# Constant-current stress of an a-Si:H driver transistor

An n-channel a-Si:H transistor drives an OLED. All voltages are measured from its source, and $t$ counts the time from the start of stress. The threshold voltage $V_\mathrm{th}$ rises during stress, and the gate voltage can be handled in two ways:

- **Fixed gate voltage:** $V_G$ keeps its initial value, and the current may change.
- **Fixed current:** a control circuit adjusts $V_G$ so that the OLED current stays at its initial value.

The task is to find out which of the two threshold shifts saturates.

## Problem

**Given conditions**

- Initial OLED current: $I_0$ = 1 µA
- Channel width and length: $W$ = 100 µm, $L$ = 10 µm
- Gate dielectric thickness: $d$ = 300 nm
- Drain voltage: at least 10 V throughout, in both modes
- Highest gate voltage that the control circuit can supply: $V_{G,\max}$ = 15 V

**Assumed parameters of the model transistor**

- Mobility: $\mu$ = 0.5 cm²/(V s)
- Relative permittivity of the gate dielectric: $\varepsilon_r$ = 7
- Initial threshold voltage: $V_\mathrm{th}(0)$ = 2 V
- Stress time constant and exponent: $\tau$ = 5 × 10⁶ s, $b$ = 0.4

The model uses one threshold voltage for the whole channel and keeps $\mu$, $\varepsilon_r$, $\tau$ and $b$ constant. For saturated operation it takes the rate law

$$\frac{dV_\mathrm{th}}{dt}=\frac{b}{\tau}\left(\frac{t}{\tau}\right)^{b-1}(V_G-V_\mathrm{th}),\qquad 0<b<1 .$$

**Find**

1. the initial overdrive $V_0=V_G(0)-V_\mathrm{th}(0)$;
2. the threshold shift $\Delta V=V_\mathrm{th}(t)-V_\mathrm{th}(0)$ in each mode after 10⁵ s, 10⁶ s and 10⁷ s;
3. the time at which the control circuit reaches its highest gate voltage.

## Solution

### Step 1: From current to overdrive

Let $V$ be the channel potential at a point between source and drain. In the gradual-channel model, the mobile charge per area there has magnitude $C_i(V_G-V_\mathrm{th}-V)$, with $C_i=\varepsilon_r\varepsilon_0/d$. In saturation this charge reaches zero at $V=V_G-V_\mathrm{th}$. Integrating the drift current up to that point, with channel-length modulation left out of the model, gives

$$I=\frac{W}{L}\mu C_i\int_0^{V_G-V_\mathrm{th}}(V_G-V_\mathrm{th}-V)\,dV=\frac{W}{2L}\mu C_i(V_G-V_\mathrm{th})^2 .$$

**Pause and predict.** The circuit holds $I$ constant while $V_\mathrm{th}$ rises. Which voltage stays constant?

It is the overdrive $V_G-V_\mathrm{th}$, because every other factor in the current formula is constant. Its value is

$$V_0=\sqrt{\frac{2I_0L}{W\mu C_i}} .$$

The numbers follow in order:

- $C_i$ = 20.7 nF/cm²
- $\mu C_i$ = 0.0103 µA/V²
- $W/L$ = 10

The quotient under the root has the unit µA/(µA/V²) = V², so the root is a voltage:

$V_0$ = 4.40 V.

This is below the lowest drain voltage of 10 V, so the transistor starts in saturation. The initial gate voltage is $V_G(0)=V_\mathrm{th}(0)+V_0$ = 6.40 V.

### Step 2: Remove the time-dependent prefactor

Define the dimensionless stress variable

$$s=\left(\frac{t}{\tau}\right)^b,\qquad \frac{ds}{dt}=\frac{b}{\tau}\left(\frac{t}{\tau}\right)^{b-1}.$$

Dividing the rate law by $ds/dt$ leaves

$$\frac{dV_\mathrm{th}}{ds}=V_G-V_\mathrm{th}.$$

The two modes now differ only in what happens to the right-hand side.

**Pause and predict.** In which mode does the right-hand side shrink as the threshold rises?

### Step 3: Fixed gate voltage

Here the right-hand side shrinks. With $u=V_G-V_\mathrm{th}$ and constant $V_G$, the equation becomes $du/ds=-u$. Since $u=V_0$ at $s=0$, the solution is $u=V_0e^{-s}$. The shift is the overdrive that has been lost:

$$\Delta V_\text{gate}=V_0-u=V_0\left[1-e^{-(t/\tau)^b}\right].$$

As $t\to\infty$, the shift approaches $V_0$. The overdrive never exceeds $V_0$, so the transistor remains in saturation. Its current is proportional to $u^2$ and therefore falls as

$$I=I_0e^{-2(t/\tau)^b}.$$

After 10⁷ s it has dropped from 1 µA to 0.0714 µA.

### Step 4: Fixed current

**Pause and predict.** Replace $V_G-V_\mathrm{th}$ by the constant from Step 1. What function of $s$ results?

The equation is $dV_\mathrm{th}/ds=V_0$, so the shift is linear in $s$:

$$\Delta V_\text{current}=V_0\left(\frac{t}{\tau}\right)^b .$$

The control circuit adds to $V_G$ exactly what the threshold has gained. This restores the driving term of the rate law, and the shift has no upper bound as long as the circuit can hold the current.

The growth does slow down. Its rate is

$$\frac{d\Delta V_\text{current}}{dt}=\frac{bV_0}{\tau}\left(\frac{t}{\tau}\right)^{b-1},$$

which tends to zero for $b<1$. The shift itself still grows without limit, because $(t/\tau)^b$ does. Each tenfold increase in time multiplies it by $10^b$ = 2.51.

### Step 5: Compare the shifts

Each shift is $V_0$ in volts times a dimensionless factor, $1-e^{-s}$ at fixed gate voltage and $s$ at fixed current, so both come out in volts.

| Stress time (s) | $s$ | Shift at fixed gate voltage (V) | Shift at fixed current (V) |
|---:|---:|---:|---:|
| 10⁵ | 0.209 | 0.830 | 0.920 |
| 10⁶ | 0.525 | 1.80 | 2.31 |
| 10⁷ | 1.32 | 3.22 | 5.81 |

For small $s$, the expansion $1-e^{-s}=s-s^2/2+\dots$ shows that both shifts begin as $V_0s$. They separate at second order, when the lost overdrive starts to slow the fixed-gate shift.

The fixed-gate shift levels off towards $V_0$, while the fixed-current shift crosses that value and keeps rising in a straight line. Both are plotted against $s$ for $V_0$ = 4.40 V, on the assumption that the control circuit can always supply the gate voltage it needs.

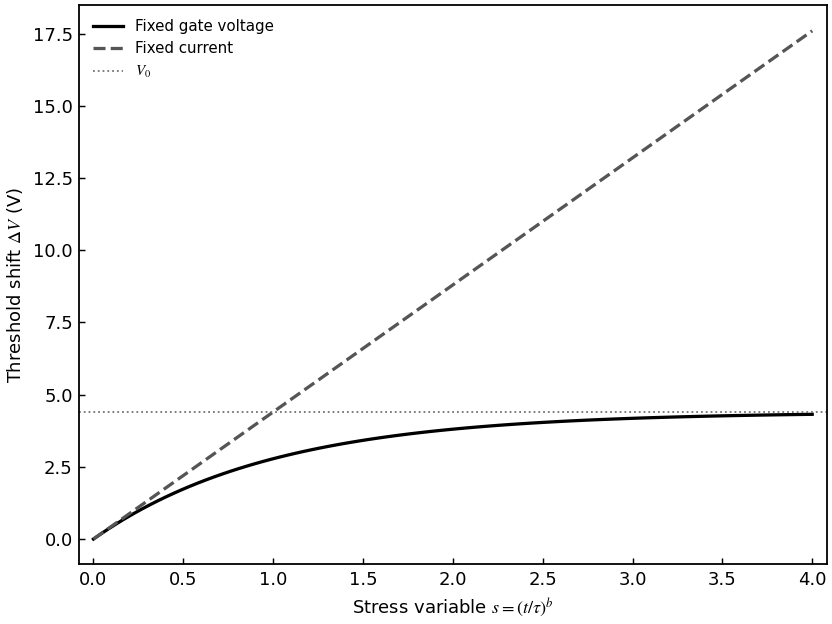

### Step 6: Find the end of current control

The largest shift that the circuit can compensate is

$$\Delta V_\text{lim}=V_{G,\max}-V_\mathrm{th}(0)-V_0 .$$

With the values above, it is 15 V − 2 V − 4.40 V = 8.60 V.

**Pause and predict.** This limit is larger than $V_0$. Which mode can reach it?

The fixed-gate shift stays below $V_0$ and cannot reach it. The fixed-current shift reaches it when $V_0(t/\tau)^b=\Delta V_\text{lim}$, which gives

$$t_\text{lim}=\tau\left(\frac{\Delta V_\text{lim}}{V_0}\right)^{1/b}.$$

The voltage ratio is 1.95, a pure number, and $\tau$ supplies the unit of time:

$t_\text{lim}$ = 2.67 × 10⁷ s.

All three times in the table lie before this limit, so the circuit can hold the current at each of them. After $t_\text{lim}$ the gate voltage stays at 15 V. The overdrive then shrinks as in Step 3, and the OLED current falls.

## Answer

The initial overdrive is 4.40 V. After 10⁷ s, the model transistor has shifted by 3.22 V at fixed gate voltage and by 5.81 V at fixed current. The first shift saturates at $V_0$. The second follows $V_0(t/\tau)^b$ without saturating, until the control circuit reaches its voltage limit at 2.67 × 10⁷ s.

**Final check for the reader.** Suppose that $\Delta V_\text{lim}$ is doubled at the same $V_0$. By what factor does $t_\text{lim}$ grow?

The factor is $2^{1/b}$ = 5.66. The larger voltage reserve postpones the end of current control but leaves it at a finite time.